# Finding an emitter's distance and a sphere's permittivity from decay rates

## 1. The problem

An emitter with an ultraviolet transition sits near a small aluminium sphere. The sphere is represented by a model metal, and the data below were made for this exercise from that model and rounded. What is inferred from them belongs to the model and is not a measured property of aluminium. At each **Predict**, write down your answer before reading on.

The sphere has radius $a$ = 4.0 nm and lies in vacuum. The photon energy is $\hbar\omega$ = 6.0 eV, and $k=\omega/c$. The transition dipole points along a radius. The emitter is placed first at an unknown distance $r_1$ from the centre and then at $r_2=r_1+s$, with $s$ = 2.0 nm. At each position we are given the radiative rate and the nonradiative rate, both divided by the rate $\Gamma_0$ of the same emitter in vacuum.

| Position | $R=\Gamma_{\rm rad}/\Gamma_0$ | $N=\Gamma_{\rm nr}/\Gamma_0$ |
|---|---|---|
| $r_1$ | 4.55 | 140 |
| $r_2$ | 2.18 | 14.3 |

Treat the four errors as independent, with relative standard deviations $\sigma_R$ = 1 % for each $R$ and $\sigma_N$ = 3 % for each $N$. Take $a$, $s$ and $\omega$ as free of error until Section 7.

**Task.** Find $r_1$, the complex permittivity $\varepsilon$ at this frequency, and the plasma frequency and damping rate of the model metal, each with its uncertainty.

The premises are these:

- Fields vary as $e^{-i\omega t}$, in SI units. The sphere is neutral, homogeneous and nonmagnetic, with a local relative permittivity $\varepsilon=\varepsilon'+i\varepsilon''$ and $\varepsilon''>0$.
- The fields are quasi-static. We keep the leading order in $ka$, $|\sqrt\varepsilon|\,ka$ and $kr$, so the emitter's distance as well as the radius must be small compared with the wavelength.
- The coupling is weak, and the emitter has no internal loss and a fixed frequency. By the golden rule, a rate divided by $\Gamma_0$ is then the corresponding power of a classical dipole of fixed amplitude $p$, divided by its vacuum power $P_0=\omega k^3|p|^2/(12\pi\varepsilon_0)$.

## 2. The forward problem

Put the dipole on the polar axis at distance $r$, and give a field point the coordinates $(\rho,\vartheta)$. For $\rho<r$ a unit charge has the potential $(4\pi\varepsilon_0)^{-1}\sum_l\rho^lP_l(\cos\vartheta)/r^{l+1}$, where $P_l$ is a Legendre polynomial. Applying $p\,\partial/\partial r$ turns the charge into a radial dipole:

$$\phi_{\rm dip}=\sum_{l\ge0} C_l\,\rho^lP_l,\qquad C_l=-\frac{p\,(l+1)}{4\pi\varepsilon_0\,r^{l+2}}.$$

The term $l=0$ is a constant and carries no field. For each $l\ge1$, write the induced potential outside as $-\beta_lC_la^{2l+1}\rho^{-l-1}P_l$. Continuity of the potential makes the total inside $(1-\beta_l)C_l\rho^lP_l$.

**Predict.** Which condition fixes $\beta_l$, and which of the induced multipoles radiates at leading order?

Continuity of the normal displacement requires $\varepsilon l(1-\beta_l)=l+(l+1)\beta_l$, so

$$\beta_l=\frac{l(\varepsilon-1)}{l\varepsilon+l+1}.\tag{1}$$

The induced term with $l=1$ is the potential of a dipole $2\beta_1(a/r)^3p$. Radiation from higher multipoles carries further powers of $k$ times the size of the system. At leading order, emitter and sphere therefore radiate as one dipole, and

$$R=\left|1+2\Big(\frac ar\Big)^3\frac{\varepsilon-1}{\varepsilon+2}\right|^2.\tag{2}$$

The nonradiative power is the heat $\tfrac12\omega\varepsilon_0\varepsilon''\int|\mathbf E|^2dV$ deposited in the sphere. Green's identity and the orthogonality of the $P_l$ remove the cross terms and give

$$\int_{\rho<a}|\nabla(\rho^lP_l)|^2\,dV=\frac{4\pi l\,a^{2l+1}}{2l+1}.$$

Equation (1) implies $\varepsilon''|1-\beta_l|^2\,l/(2l+1)=\operatorname{Im}\beta_l$. Multipole $l$ thus absorbs the power $2\pi\omega\varepsilon_0|C_l|^2a^{2l+1}\operatorname{Im}\beta_l$. Dividing by $P_0$ and summing,

$$N=\sum_{l\ge1}c_l\operatorname{Im}\beta_l,\qquad c_l=\frac{3\,(l+1)^2}{2\,(kr)^3}\Big(\frac ar\Big)^{2l+1}.\tag{3}$$

Equations (2) and (3) are the Gersten–Nitzan rates for a radial dipole.

**Predict.** Both rates depend on position. Would the rate of an emitter inside a small lossless sphere also reveal where it is?

It would not. Take a real $\varepsilon>0$ and let the emitter couple to the macroscopic field, with no local-field correction. A uniform applied field produces inside the sphere a uniform field that is $1-\beta_1=3/(\varepsilon+2)$ times as large. By reciprocity, a dipole $p$ anywhere inside gives the system the total moment $3p/(\varepsilon+2)$. Nothing is absorbed, so $\Gamma/\Gamma_0=9/(\varepsilon+2)^2$, which contains no position.

## 3. Reducing three unknowns to one

Equation (2) is simplest in terms of $\beta\equiv\beta_1=u+iv$. We therefore take $r_1$, $u$ and $v$ as the unknowns, and abbreviate $w=u^2+v^2$. Inverting (1) for $l=1$ and substituting back gives

$$\varepsilon=\frac{1+2\beta}{1-\beta},\qquad \beta_l=\frac{3l\beta}{D_l},\qquad D_l=2l+1+(l-1)\beta.\tag{4}$$

With $x=(a/r)^3$ the rates become

$$R=1+4xu+4x^2w,\qquad N=v\sum_{l\ge1}c_l\,\frac{3l(2l+1)}{|D_l|^2}.\tag{5}$$

Since $\varepsilon''=3v/|1-\beta|^2$, an absorbing sphere has $v>0$.

**Predict.** Suppose you guess $r_1$. How much do the two radiative rates then tell you about $\beta$?

They fix it. With $x_j=(a/r_j)^3$ and $g_j=(R_j-1)/(4x_j)$, the first of equations (5) reads $g_j=u+x_jw$ for $j=1,2$. These two linear equations give

$$w=\frac{g_1-g_2}{x_1-x_2},\qquad u=\frac{x_1g_2-x_2g_1}{x_1-x_2},\qquad v=\sqrt{w-u^2}.\tag{6}$$

The guess is admissible if $w\ge u^2$. To find where this holds, read (2) as a circle in the plane of $z=2x_1\beta$. With $T=x_1/x_2=(1+s/r_1)^3$, the two data say

$$|z+1|=\sqrt{R_1},\qquad |z+T|=T\sqrt{R_2}.$$

The centres are $T-1$ apart. The circles meet if this distance lies between the difference and the sum of their radii. Because $R_2>1$, the condition on the sum is met. The condition on the difference, $|\sqrt{R_1}-T\sqrt{R_2}|\le T-1$, gives

$$\frac{\sqrt{R_1}+1}{\sqrt{R_2}+1}\le T\le\frac{\sqrt{R_1}-1}{\sqrt{R_2}-1}.\tag{7}$$

Through $r_1=s/(T^{1/3}-1)$, this confines $r_1$ to the interval from 5.97 nm to 24.5 nm. At either end the circles touch on the real axis, so $v=0$ there.

## 4. Using the nonradiative rates

For each $r_1$ in the interval, (6) supplies $\beta$ and (5) then predicts $N_1$. One equation in one unknown remains.

**Predict.** Three data are now being used for three unknowns. Should you expect a single solution?

The predicted $N_1$ carries the factor $v$, so it vanishes at both ends of the interval and is positive between them. A continuous function of this kind takes every positive value below its maximum at least twice. The table follows the equations across the interval, with the sums stopped at $l=30$.

| Trial $r_1$ (nm) | $u$ | $v$ | Predicted $N_1$ |
|---|---|---|---|
| 5.97 | 1.89 | 0 | 0 |
| 6 | 1.90 | 0.335 | 267 |
| 10 | −0.142 | 14.8 | 213 |
| 12 | −6.60 | 28.0 | 129 |
| 24.5 | −361 | 0 | 0 |

The given value 140 is crossed between the first two rows and again between 10 and 12 nm. A root search in these two brackets yields two candidates.

| Candidate | $r_1$ (nm) | $\varepsilon'$ | $\varepsilon''$ | Predicted $N_2$ |
|---|---|---|---|---|
| A | 5.98 | −5.25 | 0.623 | 14.1 |
| B | 11.7 | −1.97 | 0.112 | 53.9 |

In A the emitter is close to the sphere. In B it is farther away, and the sphere compensates by lying near its dipole resonance $\varepsilon=-2$. Both reproduce $R_1$, $R_2$ and $N_1$. For A, extending the sum to $l=60$ changes $N_1$ by less than one part in a million.

**Predict.** Which candidate survives the datum that has not been used?

The given $N_2$ is 14.3. Candidate A agrees with it within $\sigma_N$, while B predicts more than three times that value. We keep A. The fixed step $s$ is a smaller fraction of the distance in B, and there the nonradiative rate falls too slowly from the first position to the second.

The choice between the candidates is shown in the figure, where each predicted nonradiative rate is divided by its given value and plotted against the distance of the trial $r_1$ above the lower end of the interval, 5.97 nm. At every trial distance, $\beta$ is taken from (6), so that $R_1$ = 4.55 and $R_2$ = 2.18 stay fixed. The curve for $N_1$ passes through 1 at both A and B, whereas that for $N_2$ stands at 0.99 at A and at 3.8 at B.

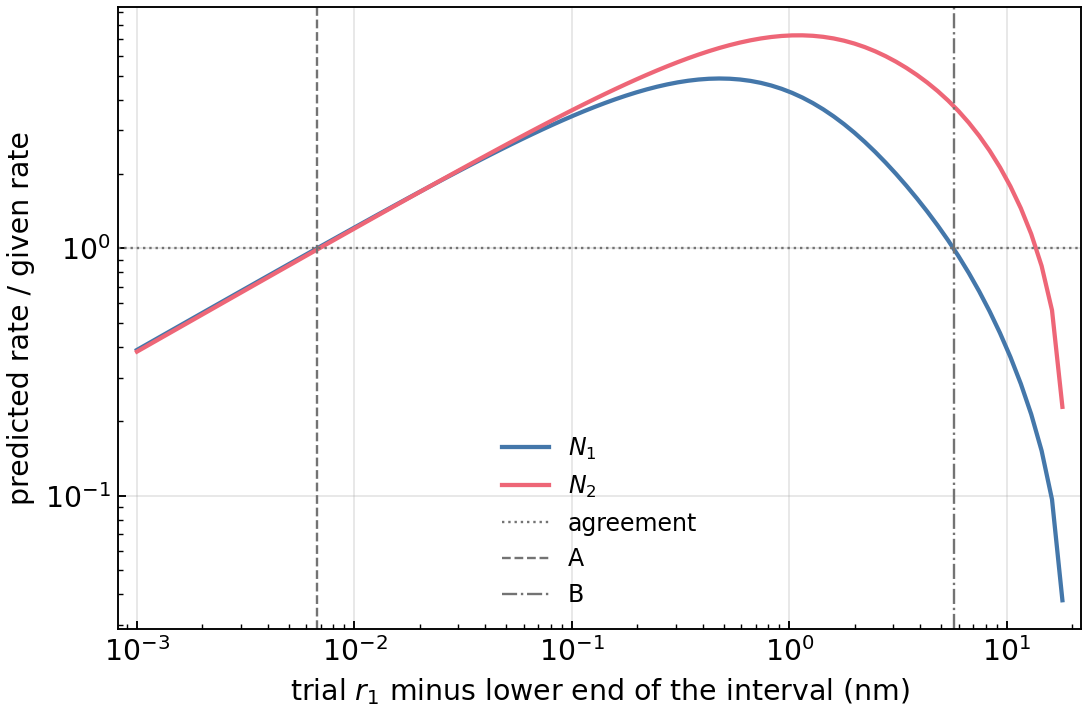

## 5. How errors carry through

Collect the parameters in $\mathbf q=(r_1,u,v)$ and the data in $\mathbf y=(\ln R_1,\ln R_2,\ln N_1,\ln N_2)$. We work to first order in the errors. A relative error is then the error of a logarithm, the covariance matrix of the data is $\Sigma=\operatorname{diag}(\sigma_R^2,\sigma_R^2,\sigma_N^2,\sigma_N^2)$, and

$$\delta\mathbf y=J\,\delta\mathbf q,\qquad J_{ij}=\partial y_i/\partial q_j.$$

Since $s$ is fixed, a derivative with respect to $r_1$ is one with respect to $r$ at either position. From (5) and $\partial x/\partial r=-3x/r$,

$$\frac{\partial R}{\partial r}=-\frac3r(4xu+8x^2w),\qquad \frac{\partial R}{\partial u}=4x+8x^2u,\qquad \frac{\partial R}{\partial v}=8x^2v.$$

For $N$, note that $c_l\propto r^{-2l-4}$ and that $\beta_l$ is an analytic function of $\beta$, with derivative $3l(2l+1)/D_l^2$. Hence

$$\frac{\partial N}{\partial r}=-\frac1r\sum_l(2l+4)\,c_l\operatorname{Im}\beta_l,\qquad \frac{\partial N}{\partial v}+i\frac{\partial N}{\partial u}=\sum_l c_l\,\frac{3l(2l+1)}{D_l^2}.$$

Dividing each derivative by its rate gives $J$. Here and below, all derivatives are evaluated at A.

| | $\partial/\partial r_1$ (nm⁻¹) | $\partial/\partial u$ | $\partial/\partial v$ |
|---|---|---|---|
| $\ln R_1$ | -0.533 | 0.560 | 0.027 |
| $\ln R_2$ | -0.243 | 0.341 | 0.010 |
| $\ln N_1$ | -1.545 | -0.232 | 5.855 |
| $\ln N_2$ | -0.894 | -0.118 | 5.859 |

**Predict.** Candidate A came from the first three data. The rate $N_1$ carries the factor $v$ and is known to 3 %. Is $v$ known equally well?

Make an estimate first. Candidate A lies just 0.007 nm above the lower end of the interval, so let it move as that end does. There $T=(\sqrt{R_1}-1)/(\sqrt{R_2}-1)$. Differentiate the logarithm of this relation, and use $\delta\ln T=-3(s/r_2)\,\delta\ln r_1$:

$$\delta\ln r_1\approx-\frac{r_2}{3s}\,(h_1\,\delta\ln R_1-h_2\,\delta\ln R_2),\qquad h_j=\frac{\sqrt{R_j}}{2(\sqrt{R_j}-1)}.$$

Adding the two independent contributions in quadrature gives a relative error of 2.4 % in $r_1$.

Next, $N_1$ varies locally as $r_1^{-m}$, where $m$ is the mean of $2l+4$ weighted by the terms of (3). The dipole term alone would give $m=6$. It supplies just 36 % of $N_1$, and the full sum gives $m$ = 9.24. If the distance is overestimated, $v$ must rise to keep $N_1$ at its given value. The distance error alone thus contributes about $m\,\delta\ln r_1$, or 22 %, to the relative error of $v$.

For the full calculation, let $J_3$ be the first three rows of $J$ and $\Sigma_3$ the matching block of $\Sigma$. Then $\delta\mathbf q=J_3^{-1}\delta\mathbf y$ for these three data, and averaging $\delta\mathbf q\,\delta\mathbf q^{\mathsf T}$ gives the covariance

$$K_3=J_3^{-1}\,\Sigma_3\,(J_3^{-1})^{\mathsf T}.\tag{8}$$

Its diagonal yields relative errors of 2.5 % in $r_1$ and 26 % in $v$. The error of $v$ is more than five times that of $N_1$. Its correlation coefficient with the error of $r_1$ is 0.99, which identifies the distance as the main source.

## 6. Letting all four data act

**Predict.** So far $N_2$ has served to choose between two candidates. Can it also sharpen the distance?

It can, because the common factor $v$ in (5) cancels from $N_1/N_2$, while the dependence on distance remains. Subtracting the last two rows of $J$ gives $\partial\ln(N_1/N_2)/\partial r_1$ = −0.65 nm⁻¹. The ratio is a second gauge of the distance.

To combine the two gauges, let $\mathbf e$ be the data vector minus its prediction at A. Its first three entries vanish. Choose the step $\Delta\mathbf q$ that minimises the weighted misfit

$$\chi^2=(\mathbf e-J\Delta\mathbf q)^{\mathsf T}\,\Sigma^{-1}(\mathbf e-J\Delta\mathbf q).$$

Setting the gradient to zero gives $J^{\mathsf T}\Sigma^{-1}J\,\Delta\mathbf q=J^{\mathsf T}\Sigma^{-1}\mathbf e$, so

$$\Delta\mathbf q=G\mathbf e,\qquad G=(J^{\mathsf T}\Sigma^{-1}J)^{-1}J^{\mathsf T}\Sigma^{-1}.\tag{9}$$

An error $\delta\mathbf y$ in the data moves the estimate by $G\,\delta\mathbf y$. The covariance is therefore

$$K_4=G\,\Sigma\,G^{\mathsf T}=(J^{\mathsf T}\Sigma^{-1}J)^{-1}.\tag{10}$$

We take A plus one step (9) as the final estimate. A second step with the same $G$ would move each parameter by less than a tenth of its standard deviation. The fourth datum lowers the uncertainty of $r_1$ from 0.15 nm to 0.053 nm, less than half of its former value.

## 7. From the fit to the metal

Equation (4) turns $\beta$ into $\varepsilon$. For the model metal we assume the Drude form

$$\varepsilon=1-\frac{\omega_p^2}{\omega^2+i\gamma\omega},$$

with plasma frequency $\omega_p$ and damping rate $\gamma$.

**Predict.** Can data at a single frequency determine both constants?

Within this form they can, since $\beta$ has two real parts to match. We have $1/\beta=1+3/(\varepsilon-1)=1-3(\omega^2+i\gamma\omega)/\omega_p^2$. Comparing with $1/\beta=(u-iv)/w$ gives

$$\omega_p=\omega\sqrt{\frac{3w}{w-u}},\qquad \gamma=\frac{\omega v}{w-u}.\tag{11}$$

With $\delta w=2u\,\delta u+2v\,\delta v$, the differentials of (4) and (11) are

$$\delta\varepsilon=\frac{3(\delta u+i\,\delta v)}{(1-\beta)^2},$$

$$\frac{\delta\omega_p}{\omega_p}=\frac{\delta w}{2w}-\frac{\delta w-\delta u}{2(w-u)},\qquad \frac{\delta\gamma}{\gamma}=\frac{\delta v}{v}-\frac{\delta w-\delta u}{w-u}.$$

Each real derived quantity $f$ thus has an error of the form $\delta f=\mathbf d^{\mathsf T}\delta\mathbf q$, where $\mathbf d$ is its gradient. Its variance is $\mathbf d^{\mathsf T}K\mathbf d$, with $K$ taken from (8) or (10).

**Predict.** With three data, $v$ was uncertain by 26 %. Does $\gamma$ inherit this error?

It inherits less than half of it. An overestimated distance raises $u$ as well as $v$, and the two changes enter $\delta\gamma$ with opposite signs. The relative error of $\gamma$ from three data is 5.4 %. Dropping the off-diagonal elements of $K_3$ would lose this cancellation and give 33 %.

**Predict.** Suppose the radius used in the analysis is slightly wrong. Do you need a new fit to find the effect?

The matrix $G$ already contains the answer. Changing the radius at fixed $\mathbf q$ changes the predictions by $\mathbf b\,\delta\ln a$, where $\mathbf b=\partial\mathbf y/\partial\ln a$. Now $R$ depends on $a$ through $a/r$, and $N$ is $(kr)^{-3}$ times a function of $a/r$. The entries of $\mathbf b$ therefore follow from the first column of $J$:

$$\frac{\partial\ln R}{\partial\ln a}=-r\frac{\partial\ln R}{\partial r},\qquad \frac{\partial\ln N}{\partial\ln a}=-r\frac{\partial\ln N}{\partial r}-3.$$

Raising the predictions acts like lowering the data, so the estimate shifts by

$$\delta\mathbf q=-G\,\mathbf b\,\delta\ln a.\tag{12}$$

If the radius has an independent relative standard deviation $\sigma_a$, the matrix $\sigma_a^2(G\mathbf b)(G\mathbf b)^{\mathsf T}$ is added to $K_4$.

## 8. The answer

The uncertainties below are first-order standard deviations at fixed radius. The last column is the shift (12) of the four-data result when the radius used is raised by 1 %.

| Quantity | Three data | Four data | Shift |
|---|---|---|---|
| $r_1$ (nm) | 5.98 ± 0.15 | 5.99 ± 0.05 | 0.032 |
| $u$ | 1.89 ± 0.13 | 1.90 ± 0.05 | -0.029 |
| $v$ | 0.171 ± 0.044 | 0.175 ± 0.013 | -0.003 |
| $\varepsilon'$ | -5.25 ± 0.50 | -5.21 ± 0.18 | -0.101 |
| $\varepsilon''$ | 0.623 ± 0.036 | 0.621 ± 0.030 | 0.028 |
| $\hbar\omega_p$ (eV) | 15.08 ± 0.59 | 15.02 ± 0.22 | 0.126 |
| $\hbar\gamma$ (eV) | 0.598 ± 0.032 | 0.600 ± 0.018 | 0.017 |

At its first position the emitter is 1.99 nm from the surface. The expansion parameters of Section 1 take the values $ka$ = 0.12, $|\sqrt\varepsilon|\,ka$ = 0.28 and $kr_2$ = 0.24. The uncertainties in the table describe errors of the data within the quasi-static model.

The data were made from (2) and (3) with the assumed values $r_1$ = 6.0 nm, $\hbar\omega_p$ = 15.0 eV and $\hbar\gamma$ = 0.60 eV, and were rounded to three figures with no noise added. The four-data estimate recovers each of these values within one standard deviation.